**Problem.** In a model tetragonal insulator with self-consistent screening, an ion moves along $x$ and shifts the energy of a distant $s$-like Wannier orbital. Beyond the dipole term, which is always kept, the coupling has a tail $C/R_p^3$, where $\mathbf R_p$ is the lattice vector to the moving ion's cell. Two contributions make up $C=C_Q+C_L$: the quadrupole $Q$ of the charge induced by the motion, and the local field $L$, the cell-scale polarization through which the orbital feels the ion's dipole field. If you can't keep both, which choice errs least? And where, going up from $[100]$ at azimuth zero, does the tail vanish?

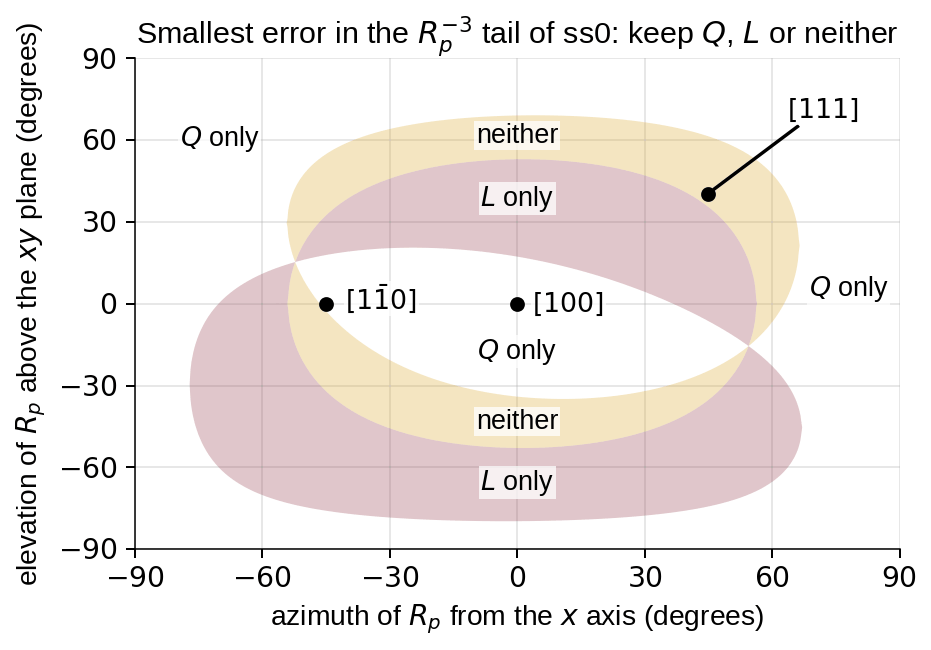

**Solution.** Each choice errs by what it omits:

- $Q$ only: $|C_L|$
- $L$ only: $|C_Q|$
- neither: $|C_Q+C_L|$

Follow the vertical line at azimuth $0$ upward from $[100]$ to the upper yellow band. On its lower edge, "$L$ only" and "neither" tie, so $|C_Q|=|C_Q+C_L|$. The root $C_L=0$ is excluded, because "$Q$ only" would then be exact. That leaves $C_L=-2C_Q$. On the upper edge, the same reasoning gives $C_Q=-2C_L$.

Across the band, $C_Q/C_L$ therefore runs from $-\tfrac12$ to $-2$. It must pass through $-1$, where the tail vanishes although neither contribution does. Halfway between the two edges you read off an elevation of about $61^\circ$.

**Check with numbers** (eV Å$^2$). Along $[100]$, $C_Q=-4.60$ and $C_L=-1.69$. The signs agree, so each term kept helps, and the larger one helps most. Along $[111]$, $C_Q=+1.46$ and $C_L=-2.24$. The three errors, in the order listed above, are $2.24$, $1.46$ and $0.78$; the colour under the $[111]$ dot names the winner.

**Using the result.** "Neither" wins where two opposing terms nearly cancel, since restoring just one spoils the balance. Its error is still the whole $R_p^{-3}$ tail, which only keeping both terms recovers.